\section*{Three-rate copper removal law with a static etch intercept}

A copper surface under a polishing pad is converted to a film, and the film is taken away by dissolution and by abrasion. With a formation rate $f$, a dissolution rate $d$ and a mechanical rate $m=KPV$, the steady removal rate is
\begin{equation}
R=\frac{f(d+m)}{f+d+m},\qquad m=KPV .
\label{eq:law}
\end{equation}
Here $P$ is the polishing pressure, $V$ the relative speed of pad and wafer, and $K$ a coefficient with the unit of inverse pressure. The derivation below also gives the static intercept, the saturation rate and a way to obtain $f$, $d$ and $K$ from removal rates.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each surface site is either bare copper or covered by film. The covered fraction is $\theta$, with $0\le\theta\le 1$. A complete film holds $\sigma$ copper atoms per unit area, and the metal holds $n$ copper atoms per unit volume. The complete film therefore corresponds to a thickness $\ell=\sigma/n$ of metal.
\item Film forms on bare sites only. A fully bare surface would convert metal at the rate $f$.
\item Copper leaves the wafer from covered sites only. A fully covered surface would lose copper at the rate $d$ by dissolution and at the rate $m$ by abrasion. The two act in parallel, each removal leaves a bare site, and no copper is redeposited.
\item All three rates are averages over the pad contacts, expressed as thickness of copper metal per unit time. Formation is proportional to the bare fraction, and both removal processes are proportional to the covered fraction.
\item The mechanical rate follows Preston's form $m=KPV$. The quantities $f$, $d$ and $K$ are positive and do not depend on $P$ or $V$, and $P$ and $V$ are constant in time.
\end{enumerate}

\subsection*{Step 1: copper balance of the film}

The film holds $\sigma\theta$ copper atoms per unit area. It gains $nf(1-\theta)$ atoms per unit area and time from the metal and loses $n(d+m)\theta$. Hence
\begin{equation}
\sigma\frac{d\theta}{dt}=nf(1-\theta)-n(d+m)\theta .
\end{equation}
Division by $n$ gives
\begin{equation}
\ell\,\frac{d\theta}{dt}=f(1-\theta)-(d+m)\theta
=f-(f+d+m)\theta .
\label{eq:balance}
\end{equation}

\subsection*{Step 2: approach to the steady state}

Setting the right side of \eqref{eq:balance} to zero yields the steady coverage
\begin{equation}
\theta_s=\frac{f}{f+d+m}.
\label{eq:theta}
\end{equation}
Since $f=(f+d+m)\theta_s$, the balance can be written as
\begin{equation}
\frac{d(\theta-\theta_s)}{dt}=-\frac{\theta-\theta_s}{\tau},
\qquad \tau=\frac{\ell}{f+d+m}.
\end{equation}
For an initial coverage $\theta(0)$ its solution is
\begin{equation}
\theta(t)=\theta_s+\left[\theta(0)-\theta_s\right]e^{-t/\tau}.
\end{equation}
The time constant $\tau$ is positive, so every initial coverage tends to $\theta_s$.

\subsection*{Step 3: the removal rate}

The metal recedes at the rate $f(1-\theta)$, while copper leaves the wafer at the rate $(d+m)\theta$. By \eqref{eq:balance} the two differ by $\ell\,d\theta/dt$, which vanishes in the steady state. Both then equal the removal rate:
\begin{equation}
R=(d+m)\theta_s=\frac{f(d+m)}{f+d+m}.
\end{equation}
This is \eqref{eq:law}. Its reciprocal separates the two stages of the process:
\begin{equation}
\frac{1}{R}=\frac{1}{f}+\frac{1}{d+m}.
\label{eq:series}
\end{equation}
Dissolution and abrasion add because they act in parallel on the film. Their sum is in series with film formation, so the reciprocals of the two stages add.

\subsection*{Step 4: intercept and saturation}

Without pressure or without relative motion, $m=0$, and the law gives the static etch rate
\begin{equation}
R_0=\frac{fd}{f+d}.
\label{eq:static}
\end{equation}
From $1/R_0=1/f+1/d$ it follows that $R_0$ is smaller than both $f$ and $d$. A static etch test thus measures $R_0$, and $d$ follows from it once $f$ is known.

For large $PV$ the term $1/(d+m)$ in \eqref{eq:series} tends to zero, so
\begin{equation}
\lim_{PV\to\infty}R=f .
\end{equation}
Between these limits the derivatives are
\begin{equation}
\frac{dR}{dm}=\frac{f^2}{(f+d+m)^2}>0,\qquad
\frac{d^2R}{dm^2}=-\frac{2f^2}{(f+d+m)^3}<0 .
\end{equation}
The removal rate rises steadily with $PV$, but with a falling slope. Its tangent at $m=0$,
\begin{equation}
R_{\mathrm{tan}}=R_0+\frac{f^2}{(f+d)^2}\,KPV ,
\label{eq:tangent}
\end{equation}
therefore lies above the law for every $PV>0$.

\subsection*{Step 5: the rise above the intercept}

Subtracting \eqref{eq:static} from \eqref{eq:law} over a common denominator gives
\begin{equation}
R-R_0=f\,\frac{(d+m)(f+d)-d(f+d+m)}{(f+d)(f+d+m)} .
\end{equation}
The numerator of the fraction reduces to $fm$, so
\begin{equation}
R-R_0=\frac{f^2}{f+d}\,\frac{m}{f+d+m}.
\label{eq:rise}
\end{equation}
The first factor is the full rise $f-R_0$. The second equals $1/2$ at $m=f+d$, so half of the rise is reached at
\begin{equation}
(PV)_{1/2}=\frac{f+d}{K}.
\label{eq:half}
\end{equation}

The rise is not the abrasive contribution alone. Steady removal consists of the dissolved part $d\theta_s$ and the abraded part $m\theta_s$. Abrasion lowers $\theta_s$, so the dissolved part during polishing is smaller than its static value $R_0$. Adding the static etch rate to the abraded part would therefore overestimate $R$.

\subsection*{Step 6: parameters from removal rates}

For $PV>0$ the reciprocal of \eqref{eq:rise} is a straight line in $1/(PV)$:
\begin{equation}
\frac{1}{R-R_0}=a+\frac{b}{PV},\qquad
a=\frac{f+d}{f^2},\qquad b=\frac{(f+d)^2}{f^2K}.
\end{equation}
A static test supplies $R_0$, and removal rates at two or more values of $PV$ supply $a$ and $b$. Since $1/a=f-R_0$, the three parameters follow in turn:
\begin{equation}
f=R_0+\frac{1}{a},\qquad
d=\frac{fR_0}{f-R_0},\qquad
K=\frac{a(f+d)}{b}.
\end{equation}
The second relation is \eqref{eq:static} solved for $d$. The third follows from $b/a=(f+d)/K$.

\subsection*{Step 7: raised and recessed copper}

Consider a raised area that carries the pad and a recessed area that the pad does not touch, both with the same $f$ and $d$. The raised area is removed at $R$ and the recessed area at $R_0$. Their ratio is
\begin{equation}
\frac{R}{R_0}=\frac{(f+d)(d+m)}{d\,(f+d+m)} .
\label{eq:ratio}
\end{equation}
Because $R$ increases with $m$ towards $f$, this ratio increases towards the bound
\begin{equation}
\frac{f}{R_0}=1+\frac{f}{d}.
\label{eq:bound}
\end{equation}
At fixed $f$, a lower dissolution rate raises this bound on the step-height selectivity.

\subsection*{Numerical illustration: peroxide without complexant}

Take a model copper surface in a peroxide slurry without complexant, with the given rates $f=$ 100 nm/min and $d=$ 1 nm/min. The pressure is 20000 Pa and the relative speed is 1 m/s. The coefficient $K$ is assumed to be 2.5 × 10⁻¹³ Pa$^{-1}$, so the results below belong to this model.

Pressure $P$ is varied in the figure, on logarithmic axes, with $V=$ 1 m/s, $f=$ 100 nm/min, $d=$ 1 nm/min and $K=$ 2.5 × 10⁻¹³ Pa$^{-1}$ held fixed. The removal rate $R$ starts near the static rate $R_0$, follows its tangent at low pressure and then bends towards the saturation rate $f$. The tangent continues to rise and crosses $f$.

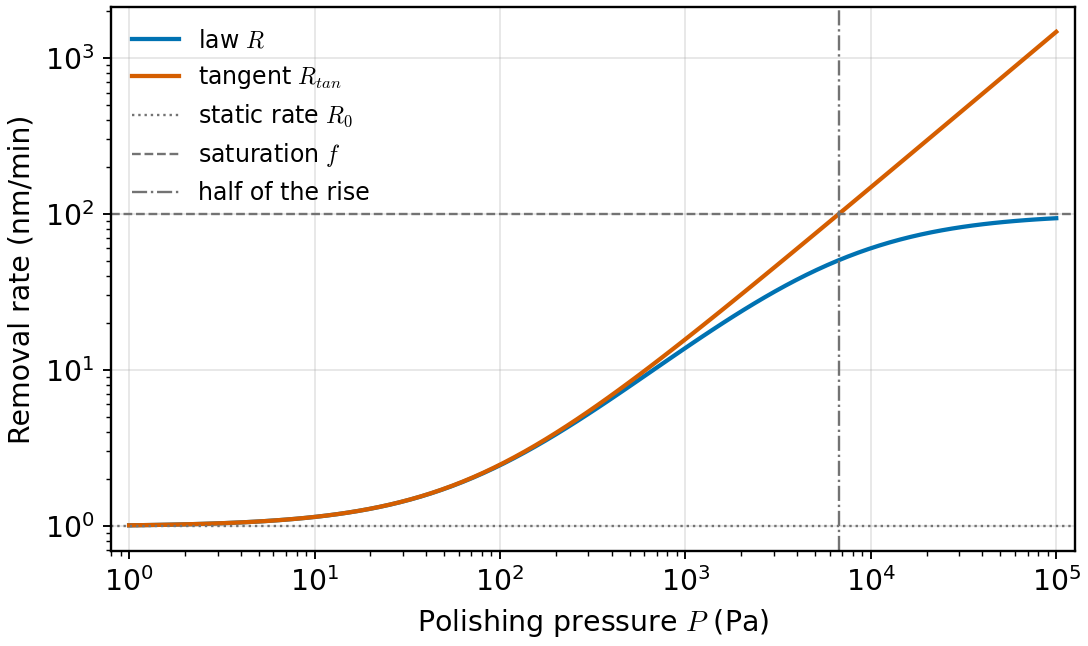

\begin{enumerate}
\item \textbf{Static state.} Equation \eqref{eq:static} gives $R_0=$ 0.990 nm/min, and \eqref{eq:theta} with $m=0$ gives a coverage of 0.990.
\item \textbf{Mechanical rate.} The product $KPV$ gives $m=$ 300 nm/min.
\item \textbf{Polishing state.} The coverage falls to $\theta_s=$ 0.249, and \eqref{eq:law} gives $R=$ 75.1 nm/min. Of this, 0.249 nm/min is dissolved and 74.8 nm/min is abraded.
\item \textbf{Tangent.} Extrapolation with \eqref{eq:tangent} would give 295 nm/min, which exceeds even the saturation rate $f$.
\item \textbf{Half of the rise.} At the same speed, \eqref{eq:half} places this point at a pressure of 6730 Pa. The chosen pressure lies above it.
\item \textbf{Selectivity.} Raised copper is removed 75.8 times as fast as untouched recessed copper. The bound \eqref{eq:bound} for this slurry is 101.
\end{enumerate}